# Where the nucleus sits decides how fast a partial-wave sum converges

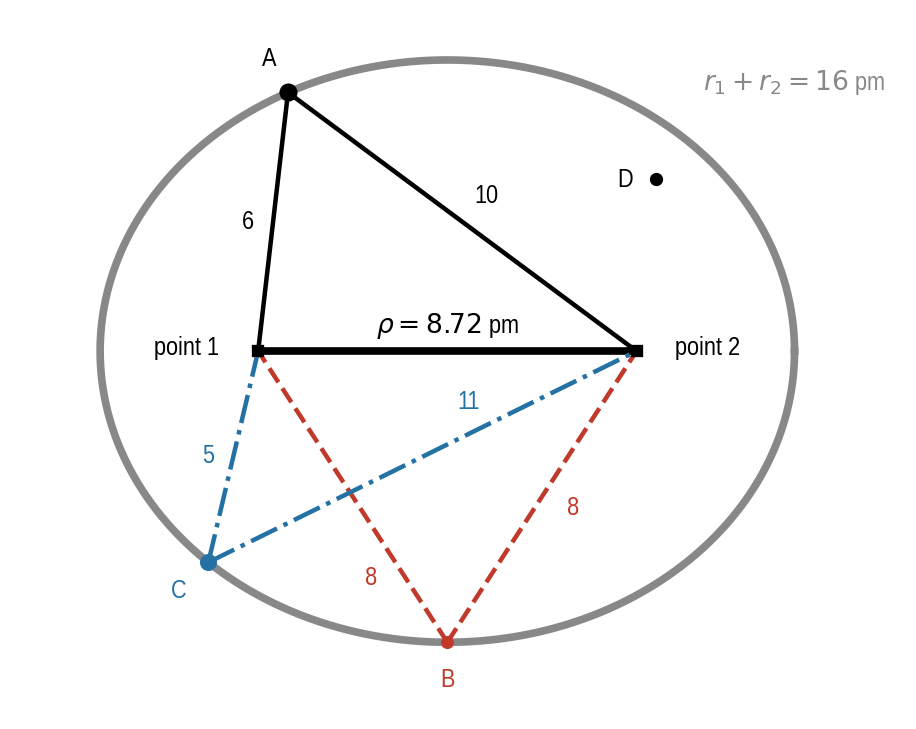

**Figure 1. Four positions of a nucleus relative to two fixed points.** The black squares mark points 1 and 2, a distance $\rho$ apart. A, B, C and D are alternative positions of the nucleus, at distances $r_1$ and $r_2$ from the two points. Numbers beside the lines are lengths in pm. On the grey ellipse, $r_1+r_2$ is constant.

We calculated how strongly a source of electron waves at point 2 is felt at point 1, for an electron of energy $-500$ eV near a fixed point charge of $+10$ elementary charges. This response, the Green function, is given here as $g$, scaled so that it approaches $1/\rho$ when the points nearly meet. The partial-wave method builds $g$ from angular patterns centred on the nucleus, numbered $l=0,1,2,\dots$, and stops at a chosen cutoff $L$. At large $l$ the centrifugal term outweighs the attraction, and each contribution carries a factor $q^l$, where $q$ is the shorter distance from the nucleus divided by the longer. The two black lengths at A give $q=0.6$, so ten further patterns should shrink the error about $1/0.6^{10}\approx165$ times. The calculated error fell from $8.5\times10^{-5}$ pm$^{-1}$ at $L=10$ to $4.5\times10^{-7}$ pm$^{-1}$ at $L=20$, a factor of about 190. Exact agreement is not expected, because each term also contains an oscillating function of the angle at the nucleus. At B, the two red lengths remove the geometric decay altogether. Only the angular function still weakens, roughly as $1/\sqrt{l}$, and the sum swings from $0.0098$ pm$^{-1}$ at $L=59$ to $0.0230$ pm$^{-1}$ at $L=60$. Yet A and B have the same final value, $0.0183$ pm$^{-1}$.

That shared value offers a second setting besides $L$: the position of the nucleus. In the non-relativistic, spinless model used here, the complete sum depends only on $\rho$ and $r_1+r_2$. The nucleus may therefore slide along the grey curve without changing the answer, while $q$ changes at every step. For A, $q^l$ first drops below one millionth at $l=28$; the blue lengths at C bring this forward to $l=18$. The best place is where the curve meets the black bar extended to the left. Using the bar as a ruler, that end lies about 3.6 pm from point 1 and 12.4 pm from point 2, so $q\approx0.29$ and the same threshold is passed at $l=12$. The right-hand end serves equally well. A slowly converging case such as B can thus be replaced by an equivalent one in which the nucleus and both points lie on a single line. Position D shows the condition on this replacement. Its distances, measured with the same ruler, give $q\approx0.4$, which promises faster convergence than at C, but D lies inside the ellipse. Its sum would settle quickly on a different value of $g$. Moving along the curve changes the cost of the calculation; leaving the curve changes the problem being solved.